# Capture and emission of a donor through its $2p_0$ level

I want one capture coefficient and one emission rate for a phosphorus-like donor in silicon whose electron can enter and leave through the $2p_0$ level as well as directly through the $1s$ ground level.

## Model and conventions

The donor is ionised (fraction $f_+$), in the ground level ($f_0$) or in the excited level ($f_1$), with $f_++f_0+f_1=1$. A second bound electron and all further bound levels are left out of the model. The rates are:

- $c_0,\ c_1$: capture coefficients into the ground and excited level, each summed over the states of that level;
- $e_0,\ e_1$: thermal emission rates from these levels to the conduction band;
- $A$: decay rate from the excited to the ground level;
- $X$: thermal excitation rate from the ground to the excited level.

Binding energies $E_0>E_1>0$ are measured down from the conduction-band edge, and $\Delta=E_0-E_1$. The free electrons have concentration $n$ and obey Boltzmann statistics. They and the lattice share the temperature $T$.

The model has 6 equivalent conduction-band valleys, an assumed number. I take the ground level as one combination of valleys with two spin states, so $g_0=$ 2 is assumed. The $2p_0$ level has one orbital per valley, all six taken as degenerate, so $g_1=2\times 6$. The effective density of states counts spin and valleys:

$$N_c=2\times 6\left(\frac{m_d kT}{2\pi\hbar^2}\right)^{3/2},$$

where $m_d$ is the density-of-states mass of one valley.

My conditions are $T=$ 30 K and $n=$ 10¹⁰ cm⁻³. The remaining parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| $E_0$ | 45 meV |
| $E_1$ | 11 meV |
| $m_d/m_e$ | 0.3 |
| $c_0$ | 10⁻⁸ cm³/s |
| $c_1$ | 10⁻⁶ cm³/s |
| $A$ | 5 × 10⁹ s⁻¹ |

The numbers below therefore belong to this model donor.

In equilibrium the Gibbs weights give

$$\frac{f_0}{f_+}=g_0\frac{n}{N_c}e^{E_0/kT},\qquad \frac{f_1}{f_+}=g_1\frac{n}{N_c}e^{E_1/kT}.$$

Detailed balance between each level and the band then fixes the emission rates:

$$e_0=c_0n_0,\quad n_0=\frac{N_c}{g_0}e^{-E_0/kT};\qquad e_1=c_1n_1,\quad n_1=\frac{N_c}{g_1}e^{-E_1/kT}.$$

For the model, $n_0=$ 1.08 × 10¹⁰ cm⁻³, $e_0=$ 108 s⁻¹ and $e_1=$ 9.25 × 10⁸ s⁻¹.

## Wrong attempt

**This attempt contains an error, and its final answer is wrong.**

I start from the rate equations

$$\dot f_0=c_0nf_+-e_0f_0+Af_1-Xf_0,$$

$$\dot f_1=c_1nf_+-e_1f_1-Af_1+Xf_0.$$

With the excited level sparsely filled and quickly relaxing, I set $\dot f_1=0$:

$$f_1=\frac{c_1nf_++Xf_0}{A+e_1}.$$

Substitution in the first equation gives $\dot f_0=c_{\rm eff}nf_+-e_{\rm eff}f_0$ with

$$c_{\rm eff}=c_0+c_1\frac{A}{A+e_1},\qquad e_{\rm eff}=e_0+X\frac{e_1}{A+e_1}.$$

For the excitation rate I argue that going up costs the energy $\Delta$, and write

$$X_{\rm wrong}=A\,e^{-\Delta/kT}.$$

This gives $X_{\rm wrong}=$ 9710 s⁻¹ and hence an erroneous emission rate of 1620 s⁻¹. With $c_{\rm eff}=$ 8.54 × 10⁻⁷ cm³/s, the steady state $f_0/f_+=nc_{\rm eff}/e_{\rm eff}$ puts a fraction 0.840 of the donors in the ground level. Both the emission rate and this fraction are wrong.

## The symptom

At one common temperature, the steady state has to be the equilibrium state. The Gibbs weights require $f_0/f_+=n/n_0$, so $e_{\rm eff}/c_{\rm eff}$ has to equal $n_0$. The attempt gives instead

$$\left(\frac{e_{\rm eff}}{c_{\rm eff}}\right)_{\rm wrong}=n_0\,\frac{c_0+\tfrac16c_1A/(A+e_1)}{c_0+c_1A/(A+e_1)}.$$

This ratio depends on $A$. An equilibrium occupancy cannot depend on how fast one of the transitions runs. I vary $A$ and hold the other assumed parameters fixed:

| $A$ (s⁻¹) | Wrong $e_{\rm eff}/(c_{\rm eff}n_0)$ | Required value |
|---|---|---|
| 5.00 × 10⁵ | 0.957 | 1 |
| 5.00 × 10⁷ | 0.303 | 1 |
| 5 × 10⁹ | 0.176 | 1 |

As $A\to0$ the route through the excited level closes, and the wrong ratio returns to $n_0$. The fault therefore sits in that route.

A second sign is a current that circulates without a drive. In the steady state of the wrong rates, the net flow from the ground level to the band is

$$J=e_0f_0-c_0nf_+=c_0(n_0f_0-nf_+).$$

It is positive, because the wrong $f_0/f_+$ exceeds $n/n_0$. The same flow returns from the band through the $2p_0$ level to the ground level. Each donor would pass 74.6 electrons per second around this loop, while detailed balance requires $J=0$.

## The faulty line

The faulty line is

$$X_{\rm wrong}=A\,e^{-\Delta/kT}.$$

The Boltzmann factor compares one state with one state, whereas $X$ and $A$ connect whole levels. The two spin states occur in both levels and cancel. The six valley orbitals of the excited level do not cancel, and I left them out.

My emission rate $e_1$ did contain $g_1$. The excited level thus had its full degeneracy in its exchange with the band and a sixth of it in its exchange with the ground level. These two counts cannot belong to one equilibrium.

## Mended derivation

Let $i$ label the $g_0$ states of the ground level and $j$ the $g_1$ states of the excited level. Detailed balance between single states, with the lattice at temperature $T$, reads

$$w_{i\to j}=w_{j\to i}\,e^{-\Delta/kT}.$$

I take the states within each level as equally filled. The level rates are then averages over the initial states and sums over the final states:

$$A=\frac1{g_1}\sum_{i,j}w_{j\to i},\qquad X=\frac1{g_0}\sum_{i,j}w_{i\to j}.$$

The double sums differ by the Boltzmann factor, so

$$\boxed{\frac XA=\frac{g_1}{g_0}\,e^{-\Delta/kT}}$$

For $g_1/g_0=6$ this gives $X=$ 5.83 × 10⁴ s⁻¹.

The elimination itself needs no repair. Its second emission term becomes

$$X\frac{e_1}{A+e_1}=\frac{A}{A+e_1}\,\frac{g_1}{g_0}e^{-\Delta/kT}\,c_1\frac{N_c}{g_1}e^{-E_1/kT}=c_1\frac{A}{A+e_1}\,n_0.$$

Here $g_1$ cancels and the two energies add up to $E_0$. With $e_0=c_0n_0$ the sum is

$$e_{\rm eff}=\left(c_0+c_1\frac{A}{A+e_1}\right)n_0=c_{\rm eff}\,n_0.$$

The effective rates therefore keep the detailed-balance ratio of the ground level, whatever the values of $A$, $c_0$ and $c_1$. The loop condition $c_1Ae_0=c_0Xe_1$ also holds, so the circulating current vanishes in equilibrium.

### Checking the elimination

Since $f_++f_0\le1$, the eliminated population obeys

$$f_1\le\frac{\max(c_1n,\,X)}{A+e_1}.$$

For the model this bound is 9.8 × 10⁻⁶, so I may use $f_+=1-f_0$. At fixed $n$ the ground-level fraction then relaxes exponentially at the rate $nc_{\rm eff}+e_{\rm eff}$. The two original rate equations have a fast and a slow decay rate. The slow one differs from $nc_{\rm eff}+e_{\rm eff}$ by a relative amount of 3.0 × 10⁻⁶.

## Size of the error

| Quantity for the model donor | Wrong | Mended |
|---|---|---|
| $X$ (s⁻¹) | 9710 | 5.83 × 10⁴ |
| $e_{\rm eff}$ (s⁻¹) | 1620 | 9210 |
| $1/e_{\rm eff}$ (ms) | 0.616 | 0.109 |
| Ground-level fraction $f_0$ | 0.840 | 0.481 |
| Ionised fraction $f_+$ | 0.160 | 0.519 |

The emission rate was too small by a factor of 5.67. In general this factor is

$$\frac{e_{\rm eff}}{e_{\rm eff,wrong}}=\frac{c_0+c_1A/(A+e_1)}{c_0+\tfrac16c_1A/(A+e_1)}.$$

It lies between 1 and 6, because the direct route through $c_0$ is free of the error. It approaches 6 when $c_1A/(A+e_1)$ far exceeds $6c_0$.

The wrong and the mended emission rate nearly coincide at small $A$ and separate as the route through the excited level opens. The figure shows both against $A$ at $T=$ 30 K, with the other assumed parameters held fixed. Well above $A=e_1$ both level off, and the gap between them stays just short of the factor 6.

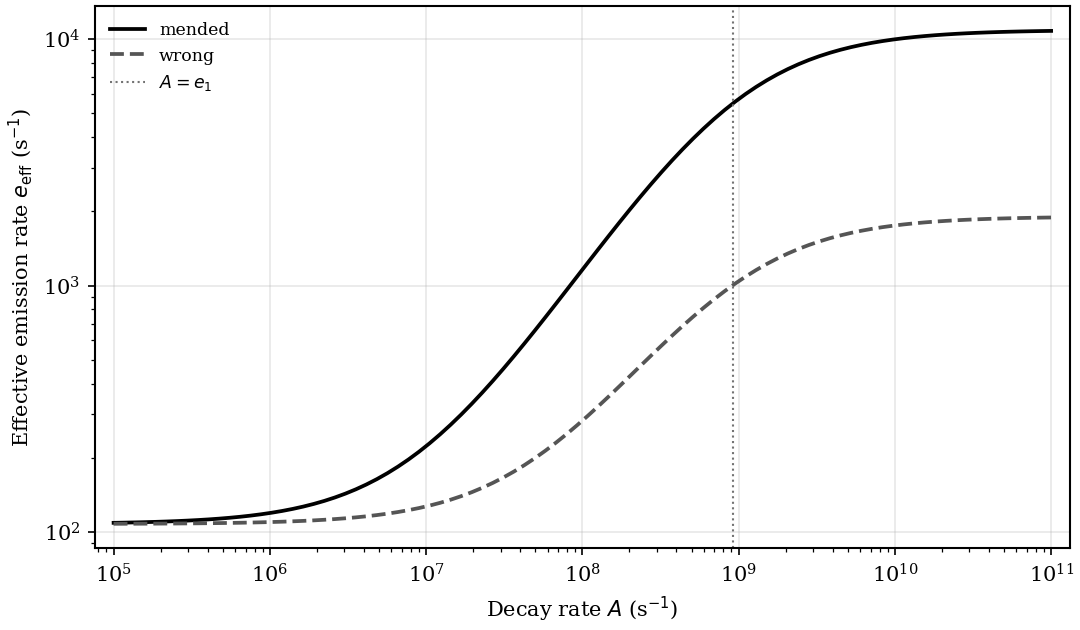

The time $1/e_{\rm eff}$ is the decay time of the ground-level population when $n=0$, with the emission rates unchanged. The slip would make a depleted region of the model semiconductor release its donor electrons too slowly by the same factor.

## Photothermal yield

An electron that has reached the $2p_0$ level leaves it by decay or by thermal emission. Its survival probability there is $e^{-(A+e_1)t}$, so the probability of ending in the band is

$$Y=\int_0^\infty e_1e^{-(A+e_1)t}\,dt=\frac{e_1}{A+e_1}.$$

For the model $Y=$ 0.156. The yield does not contain $X$, so the slip leaves it unchanged.

Weak light that lifts electrons from the ground to the excited level at a rate $X_{\rm ph}$ adds $X_{\rm ph}Y$ to $e_{\rm eff}$. Here I leave out the downward transitions that the light drives. With an assumed $X_{\rm ph}=$ 10⁵ s⁻¹ the added emission rate is 1.56 × 10⁴ s⁻¹. The ratio $e_{\rm eff}/c_{\rm eff}$ then exceeds $n_0$, which is no fault: the light is a drive outside the thermal bath. The ratio test applies to the thermal $X$.

## A slip that the ratio test misses

Suppose I had left the six valley orbitals out of $e_1$ as well, using $g_0$ in place of $g_1$ in both formulas. The cancellation above works for any $g_1$, so $e_{\rm eff}/c_{\rm eff}=n_0$ would still hold. However, $e_1$ would be six times too large, and the yield would come out as 0.526 instead of 0.156. The capture coefficient would be 4.84 × 10⁻⁷ cm³/s instead of 8.54 × 10⁻⁷ cm³/s.

I therefore make two checks. The ratio $e_{\rm eff}/c_{\rm eff}=n_0$ shows that the degeneracies are consistent with each other. Counting the states of the excited level shows that $g_1$ itself is right.